# Friction on a slow antiproton: a one-channel model

## 1. Premises

- The medium is jellium: independent electrons of mass $m$ and spin 1/2, at zero temperature, in a uniform positive background. Units are Gaussian, with $a_0=\hbar^2/me^2$.
- The density is $n=k_F^3/3\pi^2=3/(4\pi r_s^3a_0^3)$, and $v_F=\hbar k_F/m$.
- The projectile has charge $ze$ and moves at constant velocity $\mathbf v$, without recoil. Put $u=v/v_F$ and take $0<u\le1$.
- In its rest frame the screened projectile is a spherically symmetric elastic scatterer. Its phase shifts $\delta_l(k)$ are continuous in $k$, independent of $v$, and negative for repulsion.
- Screening is complete: the projectile at rest binds or displaces a net number $z$ of electrons. The Friedel sum rule then reads

$$\frac{2}{\pi}\sum_l(2l+1)\,\delta_l(k_F)=z. \tag{1}$$

An antiproton has $z=-1$ and expels one electron.

## 2. The general statement

In the projectile frame the incoming electrons fill a sphere of radius $k_F$ centred on $-m\mathbf v/\hbar$. Scattering states with different incoming wave vectors are orthogonal, so filling them in this way satisfies the exclusion principle.

Deflection by $\theta$ transfers the momentum $\hbar k(1-\cos\theta)$ along the incoming direction. With the scattering amplitude $f$, define

$$\sigma_{tr}(k)=\int(1-\cos\theta)\,|f|^2\,d\Omega,\qquad G(k)=\frac{k^2\sigma_{tr}(k)}{4\pi}.$$

The stopping power $S=-dE/dx$ is the drag force, flux times momentum transfer summed over occupied states:

$$S=2\int_{\rm occ}\frac{d^3k}{(2\pi)^3}\,\frac{\hbar k}{m}\,\hbar k\,\sigma_{tr}(k)\cos\vartheta ,$$

where $\vartheta$ is the angle between $\mathbf k$ and $-\mathbf v$.

Put $k=k_F(1+t)$. Shells with $t<-u$ are full and exert no net force. Shells with $t>u$ are empty. In between, the occupied part is the cap

$$\cos\vartheta>\mu=\frac{(1+t)^2+u^2-1}{2u(1+t)},$$

over which $\int\cos\vartheta\,d\Omega=\pi(1-\mu^2)$. Hence

$$S=\frac{\hbar^2k_F^3}{4\pi m u^2}\int_{-u}^{u}G\big(k_F(1+t)\big)\,W\,dt,\qquad W=(u^2-t^2)\big[(2+t)^2-u^2\big]. \tag{2}$$

The weight $W$ is non-negative and has the integral $\tfrac{16}{3}u^3(1-u^2/5)$. As $u\to0$ the interval shrinks to the Fermi surface, and for $G$ continuous there the leading term is

$$S=\gamma v,\qquad \gamma=\frac{4\hbar k_F^2}{3\pi}\,G(k_F)=n\,m\,v_F\,\sigma_{tr}(k_F). \tag{3}$$

Now insert $f=k^{-1}\sum_l(2l+1)e^{i\delta_l}\sin\delta_l\,P_l(\cos\theta)$. The factor $\cos\theta$ couples neighbouring $l$, through $\int_{-1}^1xP_lP_{l+1}\,dx=2(l+1)/[(2l+1)(2l+3)]$:

$$G=\sum_l(2l+1)\sin^2\delta_l-2\sum_l(l+1)\sin\delta_l\sin\delta_{l+1}\cos(\delta_l-\delta_{l+1}).$$

Split $2l+1=(l+1)+l$ and use $\sin^2A+\sin^2B-2\sin A\sin B\cos(A-B)=\sin^2(A-B)$:

$$\sigma_{tr}(k_F)=\frac{4\pi}{k_F^2}\sum_l(l+1)\sin^2(\delta_l-\delta_{l+1}). \tag{4}$$

## 3. One channel, solved for $0<u\le1$

**Model.** Assume an impenetrable core of radius $a$ that acts on the $l=0$ wave and leaves all other partial waves free. Outside the core $r\psi\propto\sin k(r-a)$, so

$$\delta_0=-ka,\qquad \delta_{l\ge1}=0.$$

The amplitude $f=-e^{-ika}\sin(ka)/k$ is isotropic. The $\cos\theta$ term integrates to zero, and $G=\sin^2ka$. This is the single term of (4).

**Radius.** In a large sphere of radius $D$ the s levels are $k_j=j\pi/(D-a)$. Counting both spins, the core changes the mean number of levels below $k_F$ by $-2k_Fa/\pi$, in agreement with (1). Expelling one electron fixes

$$k_Fa=\frac{\pi}{2},\qquad G(k_F)=1,\qquad \gamma_1=\frac{4\hbar k_F^2}{3\pi}. \tag{5}$$

No free parameter remains.

**Force.** In (2), $G=\cos^2(\pi t/2)=\tfrac12(1+\cos\pi t)$ is even in $t$. So $W$ may be replaced by its even part,

$$W_e=4(u^2-t^2)-(u^2-t^2)^2.$$

Substitute $t=us$ and $w=\pi u$, and use

$$\int_{-1}^1(1-s^2)\cos ws\,ds=\frac{4j_1(w)}{w},\qquad \int_{-1}^1(1-s^2)^2\cos ws\,ds=\frac{16j_2(w)}{w^2}.$$

The spherical Bessel functions are $j_1=\sin w/w^2-\cos w/w$ and $j_2=(3/w^3-1/w)\sin w-3\cos w/w^2$. The result is

$$S=\gamma_1v\,R(u),\qquad R(u)=\frac12\left[1-\frac{u^2}{5}+\frac{3j_1(\pi u)}{\pi u}-\frac{3j_2(\pi u)}{\pi^2}\right]. \tag{6}$$

**Comparison with (3).** Expansion gives

$$R=1-Cu^2+O(u^4),\qquad C=\frac15+\frac{\pi^2}{20}.$$

The slope of (6) at $v=0$ is therefore $nmv_F\sigma_{tr}(k_F)$, and the first correction to $S$ is cubic in $v$.

The inequalities $1-\pi^2t^2/4\le\cos^2(\pi t/2)\le1$ and $0\le W_e\le4(u^2-t^2)$, inserted in (2), bound the departure over the whole range:

$$1-Cu^2\le R(u)\le1-\frac{u^2}{5}. \tag{7}$$

In this model, $v\ll v_F$ thus means $Cu^2\ll1$, with $C$ = 0.693.

## 4. Numbers for the model

At $r_s$ = 2 the gas has $n$ = 2.01 × 10²³ cm⁻³, $k_F$ = 1.81 Å⁻¹ and $v_F$ = 2.10 × 10⁶ m/s. Equation (5) gives $a$ = 0.866 Å and $\sigma_{tr}(k_F)$ = 3.82 Å². The antiproton has the proton mass $M$ and kinetic energy $E=Mv^2/2$.

| $u$ | $E$ (keV) | $\gamma_1v$ (eV/Å) | $S$ from (6) (eV/Å) | $R$ |
|---|---|---|---|---|
| 0.1 | 0.230 | 1.93 | 1.92 | 0.993 |
| 0.25 | 1.44 | 4.82 | 4.62 | 0.958 |
| 0.5 | 5.75 | 9.64 | 8.11 | 0.841 |
| 1 | 23.0 | 19.3 | 9.75 | 0.506 |

By (7), $S$ falls below $\gamma_1v$ by at most the fraction 0.01 for $u$ up to 0.120, that is, for $E$ up to 0.332 keV.

The bounds (7) confine the force (6) over the whole range $0<u\le1$, as the figure shows at $r_s$ = 2. The force starts along the line $\gamma_1v$ and first bends away with the lower bound, which contains the exact cubic term. It then levels off, and at $v=v_F$ it is only the fraction 0.506 of the linear value.

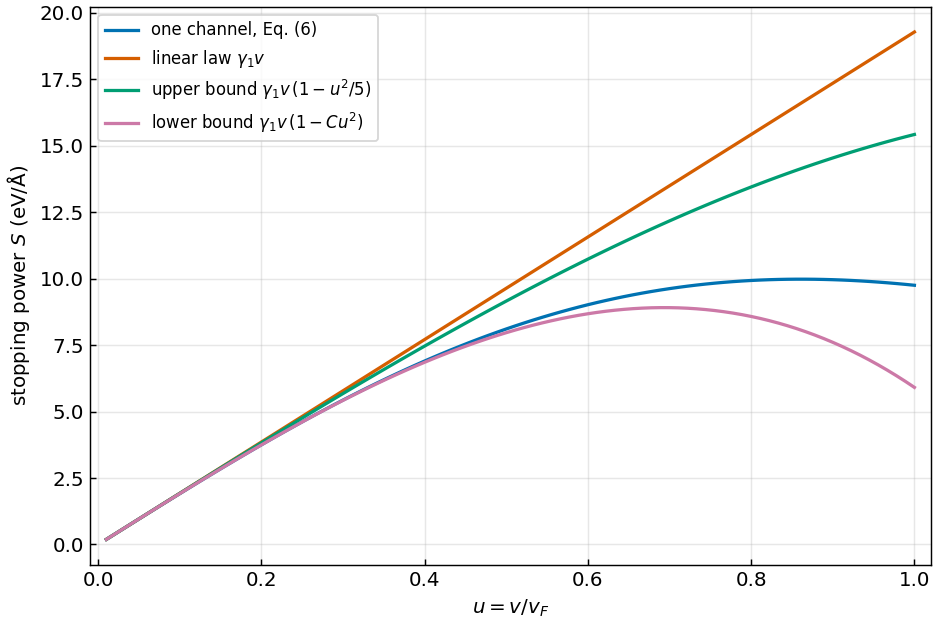

## 5. Two channels: interference

The phase differences in (4) need a second channel to show. Let the p wave account for a share $\eta$ of the expelled electron and the s wave for the rest. By (1), at $k_F$,

$$\delta_0=-\frac{\pi}{2}(1-\eta),\qquad \delta_1=-\frac{\pi\eta}{6},$$

and (4) gives

$$G=\sin^2(\delta_0-\delta_1)+2\sin^2\delta_1=\cos^2\frac{2\pi\eta}{3}+2\sin^2\frac{\pi\eta}{6}.$$

Take an assumed share $\eta$ = 0.5. Then $G=5/4-\sqrt3/2$ = 0.384. The total cross section, in the same unit $4\pi/k_F^2$, is $\sin^2\delta_0+3\sin^2\delta_1$ = 0.701. The difference is the s–p interference term, which favours forward scattering and lowers the drag.

## 6. All channels: the Born limit

Take instead the screened potential energy $V=-ze^2e^{-\kappa r}/r$. To first order in $z$,

$$f=\frac{2z}{a_0(q^2+\kappa^2)},\qquad q^2=2k_F^2(1-\cos\theta).$$

To the same order $f=k_F^{-1}\sum_l(2l+1)\delta_lP_l$, so (1) becomes $(2/\pi)k_Ff(\theta=0)=z$. This fixes

$$\kappa^2=\frac{4k_F}{\pi a_0},\qquad y\equiv\frac{4k_F^2}{\kappa^2}=\pi k_Fa_0=\frac{\pi\hbar v_F}{e^2}.$$

With $d\Omega=2\pi q\,dq/k_F^2$,

$$\sigma_{tr}=\frac{\pi}{k_F^4}\int_0^{2k_F}q^3f^2\,dq=\frac{2\pi z^2}{a_0^2k_F^4}\,L,\qquad L=\ln(1+y)-\frac{y}{1+y}.$$

Equation (3) then gives the Fermi–Teller form

$$S=\frac{2z^2e^4m^2v}{3\pi\hbar^3}\,L. \tag{8}$$

It is the term of order $z^2$ and first order in $v$. For $y\to\infty$, $L-\ln y\to-1$. At $r_s$ = 2, $y$ = 3.01 and $L$ = 0.639.

Projecting $f$ on $P_l$ gives the Born phase shifts

$$\delta_l=\frac{z}{k_Fa_0}\,Q_l\!\left(1+\frac2y\right),$$

where $Q_l$ is the Legendre function of the second kind. Since $Q_0(1+2/y)=\tfrac12\ln(1+y)$, the s wave carries the share $\ln(1+y)/y$ of the sum rule.

To order $z^2$ each sine in (4) is replaced by its argument. For $z=-1$ the terms $l=0$ to $7$ sum to $G$ = 0.34700; the closed form $z^2L/(2k_F^2a_0^2)$ gives 0.34700.

## 7. Comparison

All three rows have $r_s$ = 2 and $z=-1$, and all satisfy (1). The last is the order-$z^2$ term (8) evaluated at $z=-1$.

| Model | s-wave share | $G(k_F)$ | $\sigma_{tr}$ (Å²) | $\gamma v_F$ (eV/Å) |
|---|---|---|---|---|
| One channel | 1 | 1 | 3.82 | 19.3 |
| Two channels | 0.50 | 0.384 | 1.47 | 7.40 |
| Born, screened charge | 0.46 | 0.347 | 1.33 | 6.69 |

The one-channel friction is 2.60 times the two-channel value and 2.88 times the Born value. The proportionality to $v$ is common to all three, because it comes from the displacement of the Fermi sphere in (2). The density and the screening charge do not fix the coefficient: it also depends on how the sum rule (1) is shared among the partial waves.